TURBULENT PLUME FROM A PINHOLE LEAK IN A CEILING FILTER

Question

Clean air leaves a ceiling ULPA filter and moves straight down at uniform mean speed U. A pinhole in the filter releases G particles per unit time. Turbulent mixing is described by a uniform eddy diffusivity K. Find the mean particle concentration C far below the leak and the radius r_L at which it equals a chosen level C_L. Bound the error of the far-downstream form.

Premises and conventions

(a) The coordinate x is measured downwards from the filter face, x = 0. The horizontal coordinates y and z are measured from the pinhole, and r = √(y² + z²). The air fills the region x > 0 without side walls, floor or obstacles.

(b) The mean velocity is U > 0 in the +x direction everywhere. The leak is a point source of particles and changes neither the mean flow nor the turbulence.

(c) Particles follow the air. They do not settle, deposit, coagulate or form anew. The mean concentration is steady.

(d) The flux due to velocity fluctuations is −K∇C, with the same constant K > 0 in all directions. Molecular diffusion is included in K.

(e) The pinhole is the sole source. C is a number of particles per unit volume, G is a number per unit time, and K has the dimension length²/time.

(f) C falls to zero at large r fast enough for its horizontal Fourier transform to exist, and the transform stays bounded as x → ∞.

Step 1. Particle balance

The mean particle flux has an advective part and a turbulent part. Its vertical and horizontal components are

J_x = UC − K ∂C/∂x,
J_y = −K ∂C/∂y,
J_z = −K ∂C/∂z.

In a steady state without sources inside the air, the divergence of this flux is zero. Since U and K are constants,

U ∂C/∂x = K (∂²C/∂x² + ∂²C/∂y² + ∂²C/∂z²), x > 0. (1)

At the filter face, the particle flux into the room is zero except at the pinhole, where it integrates to G. Hence

UC − K ∂C/∂x = G δ(y) δ(z) at x = 0, (2)

where δ is the Dirac delta function. Condition (2) fixes the total flux, so it also accounts for turbulent transport against the mean flow near the ceiling.

Step 2. Transform in the horizontal plane

Define

Ĉ(k₁, k₂, x) = ∫∫ C exp[−i(k₁y + k₂z)] dy dz, k = √(k₁² + k₂²).

Each horizontal derivative becomes a factor ik₁ or ik₂, so the two second derivatives together give −k²Ĉ. Equation (1) becomes

K ∂²Ĉ/∂x² − U ∂Ĉ/∂x − Kk²Ĉ = 0.

Insert Ĉ ∝ exp(λx). Then Kλ² − Uλ − Kk² = 0, with the roots given by

Kλ = [U ± √(U² + 4k²K²)]/2.

The root with the plus sign is positive and gives a transform that grows without bound, contrary to premise (f). The other root is λ = −β, where

Kβ = [√(U² + 4k²K²) − U]/2 ≥ 0. (3)

Substituting λ = −β in the quadratic equation gives the relation used below:

Kβ² + Uβ = Kk². (4)

The transform of the right-hand side of (2) is G. With Ĉ = A exp(−βx), condition (2) reads (U + Kβ)A = G. Therefore

Ĉ = G exp(−βx)/(U + Kβ). (5)

At k = 0, β = 0 and Ĉ = G/U. Since Ĉ at k = 0 is the integral of C over a horizontal plane, this means

∫∫ UC dy dz = G at every depth x > 0.

The mean flow thus carries the whole emission through each plane. The turbulent vertical flux integrates to zero there, because the plane integral of C does not depend on x.

Step 3. Return to physical space

The inverse transform carries the factor 1/(4π²). Because (5) depends on k alone, use polar coordinates in the (k₁, k₂) plane. The angular integral of exp(ikr cos θ) over a full turn is 2πJ₀(kr), with J₀ the Bessel function of order zero. Hence

C(r, x) = (G/2π) ∫₀^∞ k J₀(kr) exp(−βx)/(U + Kβ) dk. (6)

Equation (6) is the solution under premises (a) to (f), with streamwise turbulent transport retained.

Step 4. The far-downstream form

For small Kk/U, relation (4) gives β ≈ Kk²/U, and U + Kβ ≈ U. This suggests the comparison transform

Ĉ_G = (G/U) exp(−Kk²x/U). (7)

Step 5 bounds the error made by this replacement at all k together. First invert (7). Put a = Kx/U. The exponential separates into factors in k₁ and k₂. Completing the square in each gives

∫ exp(−ak₁² + ik₁y) dk₁ = √(π/a) exp[−y²/(4a)],

with the integral taken from −∞ to ∞, and likewise for k₂ and z. The product of the two integrals is (π/a) exp[−r²/(4a)]. Therefore

C_G = [1/(4π²)] (G/U) (πU/(Kx)) exp[−Ur²/(4Kx)],

which simplifies to

C_G(r, x) = G/(4πKx) · exp[−Ur²/(4Kx)]. (8)

Its value on the axis is

C₀(x) = G/(4πKx). (9)

Check of the prefactor: the particle flow carried through a horizontal plane is

∫₀^∞ U C_G 2πr dr = [UG/(2Kx)] ∫₀^∞ r exp[−Ur²/(4Kx)] dr = [UG/(2Kx)] [2Kx/U] = G.

Step 5. Bound on the error

Subtract (7) from (5) and add and subtract exp(−βx)/U:

(Ĉ − Ĉ_G)/G = [exp(−βx) − exp(−Kk²x/U)]/U − exp(−βx) [1/U − 1/(U + Kβ)]. (10)

Relation (4) gives Uβ ≤ Kk², so the first bracket is not negative. The second bracket equals Kβ/[U(U + Kβ)], which is not negative either. The magnitude of the left-hand side is therefore at most the sum of the two terms taken with plus signs.

In the inverse transform the oscillating factor has magnitude one. Consequently, at every r,

|C − C_G| ≤ (G/2π)(I₁ + I₂), (11)

where I₁ and I₂ are the integrals over k, with weight k, of the first and second terms of (10), both taken positive.

To evaluate them, change the variable from k to β. Differentiating (4) gives

K k dk = (U/2 + Kβ) dβ.

As k runs from zero to infinity, so does β. For the first term,

∫₀^∞ k exp(−βx) dk = ∫₀^∞ [(U/2 + Kβ)/K] exp(−βx) dβ = U/(2Kx) + 1/x²,

∫₀^∞ k exp(−Kk²x/U) dk = U/(2Kx).

The difference is 1/x², and division by U gives

I₁ = 1/(Ux²).

For the second term,

I₂ = ∫₀^∞ [(U/2 + Kβ)/(U + Kβ)] (β/U) exp(−βx) dβ.

The first fraction is at most 1, because U/2 ≤ U. Hence

I₂ ≤ (1/U) ∫₀^∞ β exp(−βx) dβ = 1/(Ux²).

Insert both results in (11) and use (9):

|C − C_G| ≤ G/(πUx²) = εC₀, ε = 4/(Ux/K). (12)

The bound holds at every radius. "Far downstream" now has a definite meaning: Ux/K is large. If Ur²/(Kx) is held fixed while Ux/K → ∞, the ratio C/C₀ tends to exp[−Ur²/(4Kx)]. This proves (8) as the far-downstream form. The error in (12) is measured against the axial value C₀, so its share of a lower local concentration can be larger than ε.

Step 6. Radius at a chosen level

Set C_G = C_L in (8), with C_L > 0, and divide by C₀:

exp[−Ur_L²/(4Kx)] = C_L/C₀.

Taking logarithms and solving for the non-negative radius gives

r_L = √{(4Kx/U) ln[G/(4πKxC_L)]}. (13)

A real radius requires C_L ≤ C₀. At equality the contour shrinks to a point on the axis. If C_L > C₀, the far-downstream form does not reach the level at that depth.

Step 7. Error in the radius

Suppose εC₀ < C_L and C_L + εC₀ < C₀. Define an inner and an outer radius by

r_in = √{(4Kx/U) ln[C₀/(C_L + εC₀)]},
r_out = √{(4Kx/U) ln[C₀/(C_L − εC₀)]}. (14)

C_G decreases with r. For r < r_in, C_G exceeds C_L + εC₀, so (12) gives C > C_L. For r > r_out, C_G is below C_L − εC₀, so C < C_L. Since C is continuous in r, the solution (6) crosses the level C_L between r_in and r_out, and nowhere outside that interval.

Step 8. Shape of the contour and particles inside it

Let x_L = G/(4πKC_L), the depth at which the axial value (9) has fallen to C_L. Then (13) becomes

r_L² = (4Kx/U) ln(x_L/x), 0 < x ≤ x_L.

Its derivative with respect to x is 4(K/U)[ln(x_L/x) − 1]. This is positive for x < x_L/e and negative for x > x_L/e, where e is the base of natural logarithms. The contour given by (13) is therefore widest at x = x_L/e, where

r_max = √[4Kx_L/(eU)] = √[G/(πeUC_L)]. (15)

The diffusivity cancels from r_max. It sets the depth at which the greatest width occurs. Formula (15) describes the contour of the solution (6) closely when Ux/K is large at that depth and the interval (14) is narrow.

The particle flow inside the contour follows from (8):

∫₀^(r_L) U C_G 2πr dr = G{1 − exp[−Ur_L²/(4Kx)]} = G(1 − C_L/C₀).

Hence the fraction C_L/C₀ of the emitted particles passes outside the contour.

Numerical illustration

A ceiling ULPA filter in a model cleanroom has a pinhole leak. The air speed below the filter is U = 0.4 m/s. Air upstream of the filter contains 10⁷ particles per m³, and 6 cm³/s of it passes through the pinhole without loss of particles. The rest of the filter passes no particles. The eddy diffusivity is assumed to be K = 0.001 m²/s. Find the radius of the contour C_L = 100 particles per m³ at a depth x = 2 m.

Source strength: the upstream concentration times the leak flow gives

G = 60 particles per second.

Axial concentration, from (9):

C₀ = G/(4πKx) = 2390 particles per m³.

This exceeds C_L, so the contour exists. The squared length in (13) is

4Kx/U = 0.0200 m²,

and the logarithm is

ln(C₀/C_L) = 3.17.

The radius is therefore

r_L = 0.252 m.

Error check: Ux/K = 800, so (12) gives ε = 0.00500. The error in concentration is at most εC₀ = 11.9 particles per m³. Both conditions of Step 7 are met, and (14) places the crossing of the solution (6) between

r_in = 0.247 m and r_out = 0.257 m.

Direct numerical integration of (6) at r = r_L gives C = 100.2 particles per m³, which differs from C_L by less than the bound.

The fraction of emitted particles passing outside the contour is C_L/C₀ = 4.19 %. The depth of greatest width is x_L/e = 17.6 m in the model without a floor. The chosen depth is smaller, so the contour is still widening there.

The contour radius r_L from (13) is plotted against the depth x for the assumed K = 0.001 m²/s and for half that value, with U = 0.4 m/s, G = 60 particles per second and C_L = 100 particles per m³ held fixed. Both contours reach the same greatest radius, r_max = 0.419 m from (15), but with the smaller diffusivity they reach it at twice the depth.

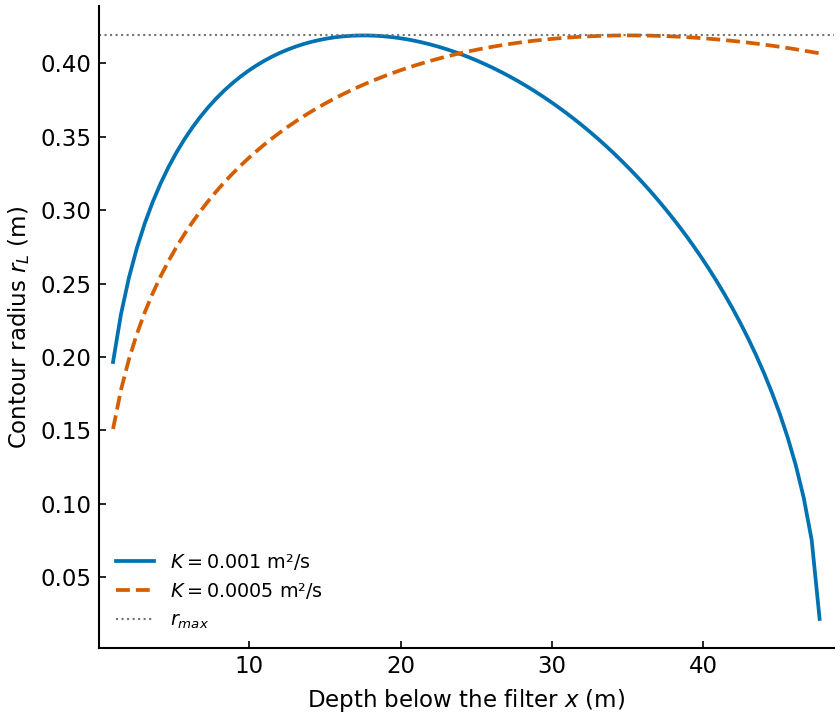

Answer: at 2 m below the pinhole, the contour of 100 particles per m³ has a radius of 0.252 m. This value belongs to the model with the assumed eddy diffusivity.